# How do the speed and duration of an activation pulse on a passivated iron wire follow from a piecewise linear model?

**Question**

I describe activation pulses on a long passivated iron wire by

$$u_t=u_{xx}-u+H(u-a)-v,\qquad v_t=\varepsilon u .$$

Here $u$ is the scaled deviation of the local activation variable from its passive rest value, and $v$ is a scaled recovery variable. How can I derive the pulse speed, the value of $v$ at which the back forms, and the time a point of the wire stays active, when $0<a<1/2$ and $\varepsilon\to0^+$?

**Answer**

To leading order as $\varepsilon\to0^+$,

$$c=\frac{1-2a}{\sqrt{a(1-a)}},\qquad v_b=1-2a,\qquad T=\frac1\varepsilon\ln\frac1{2a}.$$

The derivation joins two thin layers, the front and the back, to slow stretches between and behind them.

## Premises

- The wire is infinitely long and uniform, and all variables are dimensionless.
- $H(s)=1$ for $s>0$ and $H(s)=0$ for $s<0$.
- The pulse moves to the right at constant speed $c>0$ into the rest state $u=v=0$. It keeps its shape, $u$ and $v$ stay bounded, and $u>a$ on a single interval.
- The results are leading-order terms of a formal matching for $\varepsilon\to0^+$ at fixed $a$.

## 1. Separate the two scales

With $z=x-ct$, a pulse of fixed shape satisfies

$$u''+cu'-u+H(u-a)-v=0,\qquad cv'=-\varepsilon u .$$

Over a distance of order 1 in $z$, bounded $u$ changes $v$ by an amount of order $\varepsilon$. Inside a layer of that width, $v$ is therefore constant to leading order.

Over distances of order $1/\varepsilon$, set $Z=\varepsilon z$. The first equation becomes

$$\varepsilon^2u_{ZZ}+\varepsilon c\,u_Z-u+H(u-a)-v=0 .$$

Its leading order is $u=H(u-a)-v$, which has two branches:

- active: $u=1-v$, which requires $v<1-a$;
- passive: $u=-v$, which requires $v>-a$.

On both branches, a fixed point of the wire obeys $v_t=\varepsilon u$.

## 2. Find the velocity of a layer at fixed $v$

Let $w=u+v$ and $\alpha=a+v$. The branches become $w=1$ and $w=0$, and the threshold becomes $w=\alpha$. Both branches exist when $0<\alpha<1$.

Consider a layer with the active state on its left and the passive state on its right. Let $s$ be its velocity, counted positive to the right, and now let $z$ be measured from the point where $w=\alpha$. Then

$$w''+sw'-w+H(w-\alpha)=0,\qquad w(-\infty)=1,\quad w(+\infty)=0 .$$

For $e^{\lambda z}$, the homogeneous equation gives $\lambda^2+s\lambda-1=0$, so

$$\lambda_\pm=\frac{-s\pm q}{2},\qquad q=\sqrt{s^2+4},\qquad \lambda_-<0<\lambda_+ .$$

The limits at infinity exclude the growing exponential on each side. With $w(0)=\alpha$,

$$w=\begin{cases}1-(1-\alpha)e^{\lambda_+z}, & z<0,\\ \alpha e^{\lambda_-z}, & z>0.\end{cases}$$

This profile decreases with $z$, so it lies above $\alpha$ on the left and below $\alpha$ on the right, as assumed.

The step function makes $w''$ jump by a finite amount, so $w'$ is continuous at $z=0$:

$$-(1-\alpha)\lambda_+=\alpha\lambda_- .$$

Inserting the roots gives

$$(1-\alpha)(q-s)=\alpha(q+s)\quad\Rightarrow\quad s=(1-2\alpha)q .$$

Hence $s$ has the sign of $1-2\alpha$. Squaring and using $q^2=s^2+4$,

$$s^2\left[1-(1-2\alpha)^2\right]=4(1-2\alpha)^2 .$$

The bracket equals $4\alpha(1-\alpha)$. With the sign already fixed,

$$s=\sigma(\alpha)=\frac{1-2\alpha}{\sqrt{\alpha(1-\alpha)}} .$$

Two properties are needed for the back. Replacing $\alpha$ by $1-\alpha$ gives $\sigma(1-\alpha)=-\sigma(\alpha)$. Differentiation gives

$$\sigma'(\alpha)=-\frac{4\alpha(1-\alpha)+(1-2\alpha)^2}{2[\alpha(1-\alpha)]^{3/2}}=-\frac{1}{2[\alpha(1-\alpha)]^{3/2}}<0,$$

so $\sigma$ takes each value at most once.

## 3. The front sets the pulse speed

The wire ahead of the pulse is at rest, so $v=0$ in the front and $\alpha=a$. Therefore

$$c=\sigma(a)=\frac{1-2a}{\sqrt{a(1-a)}} .$$

This is positive because $a<1/2$: the active region advances into the passive one.

## 4. The back must match that speed

At the back, the active state lies on the right and the passive state on the left. Reflection $x\to-x$ turns this layer into the one of step 2 and reverses its velocity. A back at recovery level $v$ thus moves to the right with velocity

$$B(v)=-\sigma(a+v).$$

A pulse of fixed shape needs $B(v_b)=c$, or

$$\sigma(a+v_b)=-\sigma(a)=\sigma(1-a).$$

Since $\sigma$ is strictly decreasing, the arguments are equal:

$$a+v_b=1-a\quad\Rightarrow\quad v_b=1-2a .$$

Just before the back, $u=1-v_b=2a>a$, so the active branch still exists there. Across the back, $u$ falls from $2a$ to $2a-1$.

**Does a mistimed back correct itself?** Suppose the front passes $x$ at time $x/c$ and the back follows after a delay $\tau(x)$. Let the back move at the layer velocity for its local $v$. Its arrival time is $x/c+\tau$, so

$$\frac{d\tau}{dx}=\frac1{B(v)}-\frac1c ,\qquad \tfrac12-a<v<1-a .$$

On this range $B$ is positive and increases with $v$. On the active branch $v$ grows with the delay, because $v_t=\varepsilon(1-v)>0$. A late back therefore meets $v>v_b$, moves faster than the front and reduces its delay. An early back moves more slowly and increases it. Within this description, the matched delay is stable.

The velocity to the right is plotted for the back, $B(v)$, against the recovery level $v$ it meets, at an assumed threshold $a=$ 0.2; the horizontal line is the front speed $c$. The two agree only at $v_b=$ 0.600. At smaller $v$ the back is slower than the front, and at larger $v$ it is faster.

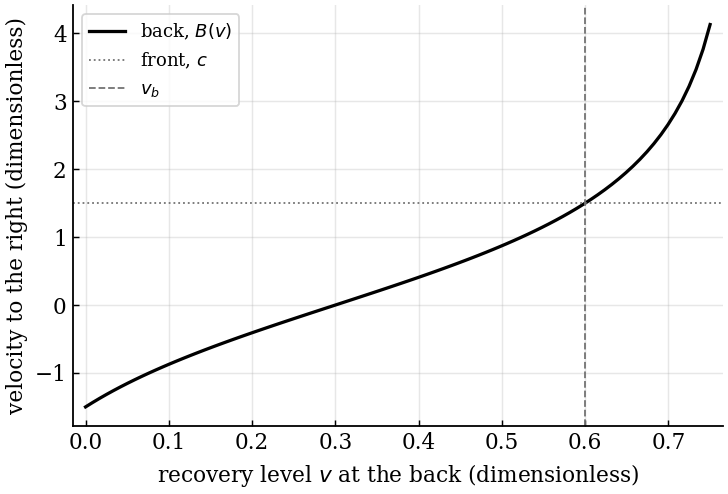

## 5. The slow stretch sets the duration

Let $t$ be the time since the front passed a fixed point. On the active branch $u=1-v$, so

$$v_t=\varepsilon(1-v),\quad v(0)=0\quad\Rightarrow\quad v=1-e^{-\varepsilon t}.$$

The initial value holds to leading order because $v$ changes by order $\varepsilon$ in the front. The back arrives when $v=1-2a$:

$$e^{-\varepsilon T}=2a\quad\Rightarrow\quad T=\frac1\varepsilon\ln\frac1{2a}.$$

The active plateau has length $cT$.

Behind the back $u=-v$, hence $v_t=-\varepsilon v$. With $t'$ the time since the back passed,

$$v=(1-2a)e^{-\varepsilon t'},\qquad u=-v .$$

Here $u$ stays below $a$ and both variables return to zero, which completes the pulse.

## 6. Numerical illustration: a model iron wire

Let $X$ and $\theta$ be position and time in physical units, and write the model as

$$u_\theta=Du_{XX}+k\,[-u+H(u-a)-v],\qquad v_\theta=k\varepsilon u .$$

The substitutions $x=X\sqrt{k/D}$ and $t=k\theta$ restore the dimensionless equations. The physical speed is then $c\sqrt{Dk}$ and the physical duration is $T/k$.

For the passivated wire, take these assumed model parameters: threshold $a=$ 0.2, recovery ratio $\varepsilon=$ 0.01, lateral coupling coefficient $D=$ 1 cm²/s and activation rate $k=$ 1000 s⁻¹. The leading-order formulas give:

| Quantity | Formula | Value |
|---|---|---|
| dimensionless speed | $c$ | 1.50 |
| recovery level at the back | $v_b=1-2a$ | 0.600 |
| pulse speed | $c\sqrt{Dk}$ | 47.4 cm/s |
| active time at one point | $T/k$ | 91.6 ms |
| length of the active stretch | $cT\sqrt{D/k}$ | 4.35 cm |

For the front, $s=c$ gives $q=1/\sqrt{a(1-a)}$, so the decay lengths $1/|\lambda_\pm|$ are $\sqrt{(1-a)/a}$ and $\sqrt{a/(1-a)}$. Reflection and $\alpha=1-a$ give the same pair for the back. The longer one is 0.632 mm in physical units, less than a fiftieth of the active stretch. In this model, the pulse is thus a long active plateau between two thin layers.